Tapered supply vias: inferring the taper of an eight-high stack

Model

N tiers each draw the same direct current I from one supply rail, fed from one end. Each tier is an equipotential. Number the interfaces k = 1, …, N from the far end, so that interface N adjoins the feed and interface k carries kI. Its parallel vias have total cross-section Aₖ, treated as continuous, and ohmic resistance r/Aₖ. The resistance–area product r is the same at every interface. All sums run from k = 1 to N. The voltage step at interface k, the total drop and the total via area are

uₖ = rkI/Aₖ,  V = Σuₖ,  A = ΣAₖ.  (1)

Problem

A model memory stack has N = 8, I = 0.5 A and A = 4000 µm². Assume a power-law taper with unknown exponent p:

Aₖ = A kᵖ/G(p),  G(p) = Σkᵖ.  (2)

The readings below are made for the exercise and rounded. Each has an independent relative standard error σ = 2 %, rounding included. Take I and A as error-free.

k    uₖ (mV)
1    1.85
2    2.89
3    3.97
4    4.71
5    5.73
6    6.31
7    7.22
8    7.68

Infer p and r with their errors. At fixed V, how much area has this taper saved against uniform vias, and how much more can any taper save?

1. The least area

Put S = Σ√k. The Cauchy–Schwarz inequality applied to (1) gives

AV = rI (ΣAₖ)(Σk/Aₖ) ≥ rI S²,

with equality if and only if Aₖ ∝ √k. The optimal interface area thus goes as the square root of its current, and the least total area is A* = rIS²/V.

Uniform vias, Aₖ = A/N, need the total area (rI/V)N²(N + 1)/2. The ratio of least to uniform area is

η = S²/[N²(N + 1)/2].  (3)

To bound it, use

√k − (2/3)[k√(k + 1) − (k − 1)√k] = (√k/3)[√(k + 1) − √k]² > 0.

Summing telescopes the bracket on the left, so S > (2/3)N√(N + 1). Since √x increases, S is also below its integral from 0 to N + 1, which is (2/3)(N + 1)^(3/2). Hence

8/9 < η < (8/9)(1 + 1/N)².

So η tends to 8/9, and the saving is below 1/9 for every N. For N = 8, η = 0.9232, a saving of 7.68 %.

2. Inversion

Set xₖ = ln k and yₖ = ln(uₖ/u₀), with u₀ = 1 mV. Equations (1) and (2) give a straight line:

yₖ = ln[rIG(p)/(Au₀)] + (1 − p)xₖ.

To first order δyₖ = δuₖ/uₖ, so all yₖ have variance σ² and least squares weights them equally. With means x̄ and ȳ, and D = Σ(xₖ − x̄)²,

p = 1 − Σ(xₖ − x̄)yₖ/D,
r = [Au₀/(IG(p))] exp[ȳ − (1 − p)x̄].  (4)

Here x̄ = 1.326, ȳ = 1.526 and D = 3.463. Then p = 0.304, G(p) = 12.19 and r = 1.199 Ω µm². The squared residuals, summed and divided by σ², give χ² = 5.7 for 6 degrees of freedom. The fitted total drop is V = 40.3 mV.

3. Errors of the parameters

Work to first order throughout. From (4),

δp = −Σ(xₖ − x̄)δyₖ/D,  δȳ = Σδyₖ/N.

Their variances are σ²/D and σ²/N. Their covariance is proportional to Σ(xₖ − x̄) and therefore vanishes.

Define m(p) = d ln G/dp = Σkᵖ ln k/G(p). Differentiating the second line of (4),

δr/r = δȳ − [m(p) − x̄]δp.

The two terms are uncorrelated, so the standard errors are

σ(p) = σ/√D = 0.011,
σ(r)/r = σ√(1/N + [m(p) − x̄]²/D) = 0.72 %.

A common gain error in the readings shifts all yₖ equally. It multiplies r by the gain factor and leaves p unchanged.

4. Area saved and area left

For the taper (2), equation (1) gives AV = rIG(p)G(1 − p). At fixed V the area relative to the least one is

Q(p) = A/A* = G(p)G(1 − p)/S².  (5)

This contains neither r nor I, so a gain error does not reach it. Its sensitivity to the exponent is

g = d ln Q/dp = m(p) − m(1 − p).

The fit gives Q = 1.0124 and g = −0.125. The saving already made against uniform vias is

1 − ηQ = 6.54 %, with error ηQ|g|σ(p) = 0.13 %.

The fraction of the present area that the best taper would still remove is

1 − 1/Q = 1.22 %, with error |g|σ(p)/Q = 0.13 %.

The exponent lies 18 standard errors below the optimum 1/2, yet retapering would lower the area merely from 4000 to 3951 µm².

5. Inversion from the total drop alone

Suppose r were known and V were the sole reading, with relative error σ. Then V = (rIS²/A)Q(p) must be solved for p.

By (5), Q(p) = Q(1 − p), so p and 1 − p give the same reading. In particular, uniform vias (p = 0) and vias proportional to the current (p = 1) give the same drop at equal total area.

On either branch δV/V = g δp, so the first-order error of p is σ/|g| = 0.16. This is 15 times the error from the eight steps. It diverges as p → 1/2, where g = 0: the stationarity that makes the remaining saving small also makes the total drop insensitive to the taper.

The relative area Q(p) of (5), plotted for N = 8 at fixed V, falls from 1/η = 1.083 at p = 0 and p = 1 to a flat minimum of 1 at p = 1/2. The level of the present stack, Q = 1.0124, meets the curve twice, at the fitted p = 0.304 and at its mirror value 0.696. The total drop alone cannot tell these two tapers apart.

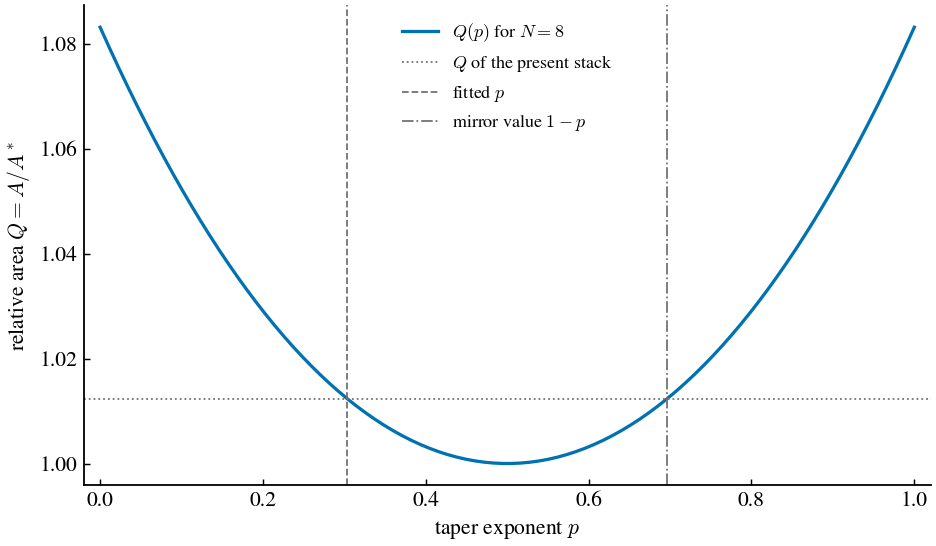

